\section*{Defocus at which a shallow phase pit prints most strongly}

A weak phase defect in a clear field scatters a wave that is a quarter period out of step with the background at focus, so its central contrast vanishes there to first order in the phase. Defocus turns the scattered wave toward step with the background on one side of focus and toward opposition on the other, and it also spreads the phases of the scattered components. The first effect builds contrast and the second removes it. Two pupil rings and one undiffracted wave contain both effects and can be solved in closed form.

\subsection*{Conventions and premises}

The imaging is scalar, paraxial and coherent, with on-axis illumination, an aberration-free circular pupil and air on the image side. The time factor is $e^{-i\omega t}$, and $z>0$ lies downstream of focus. Lateral coordinates are at wafer scale: mask lengths are divided by the reduction ratio. The clear field has unit amplitude.

The defect has phase $\varphi$ and area $A$. It is point-like, meaning that its spectrum is taken as constant across the pupil. With spatial frequency $\nu$, define
\begin{equation}
s=\left(\frac{\lambda\nu}{\mathrm{NA}}\right)^2,\qquad
q=\frac{\pi A\,\mathrm{NA}^2}{\lambda^2},\qquad
u=\frac{\pi z\,\mathrm{NA}^2}{2\lambda}.
\end{equation}
Relative to the undiffracted wave, a component at $\nu$ acquires the paraxial factor $e^{-i\pi\lambda z\nu^2}=e^{-2ius}$. Since $d^2\nu=2\pi\nu\,d\nu=\pi(\mathrm{NA}/\lambda)^2ds$ after integration over angle, equal steps in $s$ are equal pupil areas. The amplitude at the defect centre is therefore
\begin{equation}
E=1+\left(e^{i\varphi}-1\right)q\,S(u),\qquad
S(u)=\int_0^1 e^{-2ius}\,ds .
\label{eq:field}
\end{equation}
The signed contrast is $C=|E|^2-1$. To first order in $\varphi$,
\begin{equation}
C=2\varphi q\,G(u),\qquad G(u)=-\,\mathrm{Im}\,S(u).
\label{eq:contrast}
\end{equation}

\subsection*{The smallest model: two rings}

Divide the pupil into $N$ rings of equal area. Let each ring carry the weight $q/N$ and the phase of its area midpoint, $s_j=(j-\frac12)/N$.

One ring gives $S_1=e^{-iu}$. Its modulus is independent of defocus, so the model has rotation but no dephasing. Two rings, at $s=\frac14$ and $s=\frac34$, are the fewest that have both:
\begin{equation}
S_2=\frac{e^{-iu/2}+e^{-3iu/2}}{2}=e^{-iu}\cos\frac u2,
\qquad
G_2=\sin u\,\cos\frac u2 .
\end{equation}
The factor $\sin u$ comes from the rotation, and $\cos(u/2)$ from the dephasing of the two rings.

Put $x=\sin(u/2)$. Then
\begin{equation}
G_2=2x(1-x^2),\qquad \frac{dG_2}{dx}=2(1-3x^2).
\end{equation}
On $0\le x\le1$ the function vanishes at both ends and is stationary at $x=1/\sqrt3$, which is its maximum. Since $G_2$ is odd in $x$, the same magnitude occurs on the other side of focus. The strongest printing nearest to focus is thus at
\begin{equation}
|u_2|=2\arcsin\frac1{\sqrt3},\qquad
|z_2|=\frac{4\lambda}{\pi\,\mathrm{NA}^2}\arcsin\frac1{\sqrt3},\qquad
|G_2|_{\max}=\frac{4}{3\sqrt3}.
\end{equation}
Numerically, $|z_2|$ is 0.784 $\lambda/\mathrm{NA}^2$.

\subsection*{Numbers for a repair overetch}

A repair removes an extra 4 nm of transparent substrate from a clear area of the mask. The wavelength is 157 nm and the numerical aperture is 0.6. The model substrate has an assumed refractive index of 1.7, and the pit has an assumed wafer-scale area of 400 nm$^2$. Air of index 1 replaces the removed layer, so in the thin-mask description
\begin{equation}
\varphi=-\frac{2\pi(n-1)d}{\lambda}.
\end{equation}
The depth $d$ is the physical depth on the mask and is not divided by the reduction ratio. This gives $|\varphi|$ = 0.112 rad and $q$ = 0.0184.

The two-ring peak lies 342 nm from focus, with a first-order contrast magnitude of 0.317\,\%. Because $\varphi$ is negative, the centre is dark downstream of focus and bright upstream.

The two-ring model also has a closed form without expansion in $\varphi$:
\begin{equation}
C=2q\cos\frac u2\left[\cos(\varphi-u)-\cos u\right]
+2q^2\cos^2\frac u2\,(1-\cos\varphi).
\end{equation}
At the same two defocus positions it gives a dark centre of depth 0.322\,\% and a bright centre of height 0.310\,\%. The difference between these magnitudes comes from the terms beyond first order in $\varphi$.

\subsection*{From two rings to the full pupil}

For $N$ rings the geometric sum is
\begin{equation}
S_N=\frac1N\sum_{j=1}^{N}e^{-2iu(j-1/2)/N}
=e^{-iu}\frac{\sin u}{N\sin(u/N)},
\qquad
G_N=\frac{\sin^2u}{N\sin(u/N)},
\label{eq:rings}
\end{equation}
with removable singularities filled by their limits. Setting $N=2$ recovers the model above. As $N\to\infty$, $N\sin(u/N)\to u$, and the sum becomes the pupil integral in (\ref{eq:field}). Hence
\begin{equation}
|C|=2|\varphi|q\,\frac{\sin^2u}{|u|}.
\label{eq:general}
\end{equation}

For $u>0$ the derivative of the full-pupil function is
\begin{equation}
\frac{d}{du}\frac{\sin^2u}{u}
=\frac{\sin u\,(2u\cos u-\sin u)}{u^2}.
\end{equation}
Let $g=2u\cos u-\sin u$. On $0<u<\pi/2$ its slope, $\cos u-2u\sin u$, decreases steadily from 1 to $-\pi$. Thus $g$ starts at zero, rises, and then falls to $-1$, crossing zero once. On $\pi/2\le u<\pi$ it is negative. The first lobe therefore has a single maximum, where
\begin{equation}
\tan u=2u,\qquad |u|=|u_\infty|,\qquad
|z_\infty|=\frac{2\lambda |u_\infty|}{\pi\,\mathrm{NA}^2}.
\end{equation}
The root in $0<u<\pi/2$ is $u_\infty$ = 1.17, so $|z_\infty|$ is 0.742 $\lambda/\mathrm{NA}^2$. For $|u|\ge\pi$ the bound $\sin^2u/|u|\le1/\pi$ holds, while the value at $u=\pi/2$ is already $2/\pi$. The first-lobe maximum is therefore the largest at any defocus.

\subsection*{Comparison}

The table uses the same wavelength, aperture, phase and area throughout. Contrast is the first-order magnitude at the first peak.

\begin{center}
\begin{tabular}{lccc}
Pupil & $|z|\,\mathrm{NA}^2/\lambda$ & $|z|$ (nm) & $|C|$ (\%) \\
\hline
1 ring & 1 & 436 & 0.411 \\
2 rings & 0.784 & 342 & 0.317 \\
4 rings & 0.752 & 328 & 0.302 \\
Full pupil & 0.742 & 324 & 0.298
\end{tabular}
\end{center}

Down the table the peak moves toward focus and becomes lower. The two-ring peak is 5.61\,\% farther from focus than the full-pupil peak and 6.24\,\% higher.

The two cases differ in kind at large defocus. Equation (\ref{eq:rings}) gives $G_N(N\pi-u)=G_N(u)$, so two rings return to the same peak at $z=4\lambda/\mathrm{NA}^2-|z_2|$. The full pupil has no such return, because (\ref{eq:general}) is bounded by $2|\varphi|q/|u|$.

The three curves nearly coincide close to focus, but at larger defocus the two-ring contrast climbs back to its full first-peak height at 3.22 $\lambda/\mathrm{NA}^2$, while the second lobes for four rings and the full pupil stay well below their first. Plotted is the first-order magnitude $|C|$ against the distance from focus in units of $\lambda/\mathrm{NA}^2$, with $|\varphi|$ = 0.112 rad and $q$ = 0.0184 held fixed.

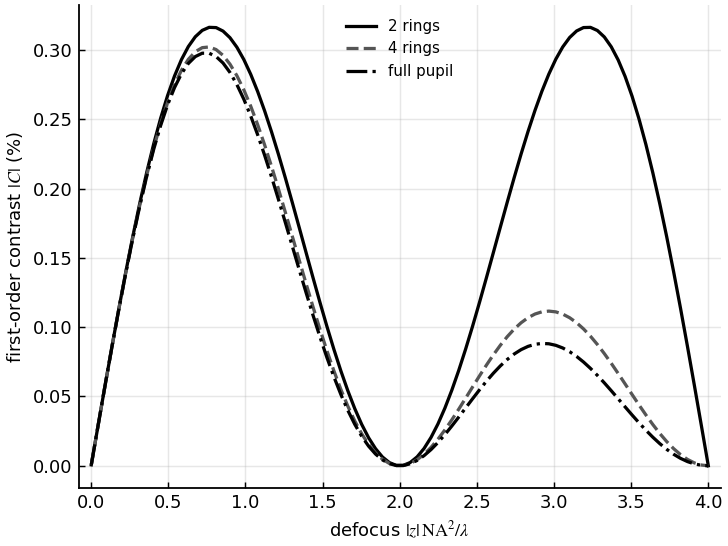

The phase and area multiply the first-order contrast but do not enter $u$. To first order in $\varphi$ and under the stated premises, changing the depth or the assumed index and area changes the strength of the print and leaves its best-printing defocus at $|z_\infty|$.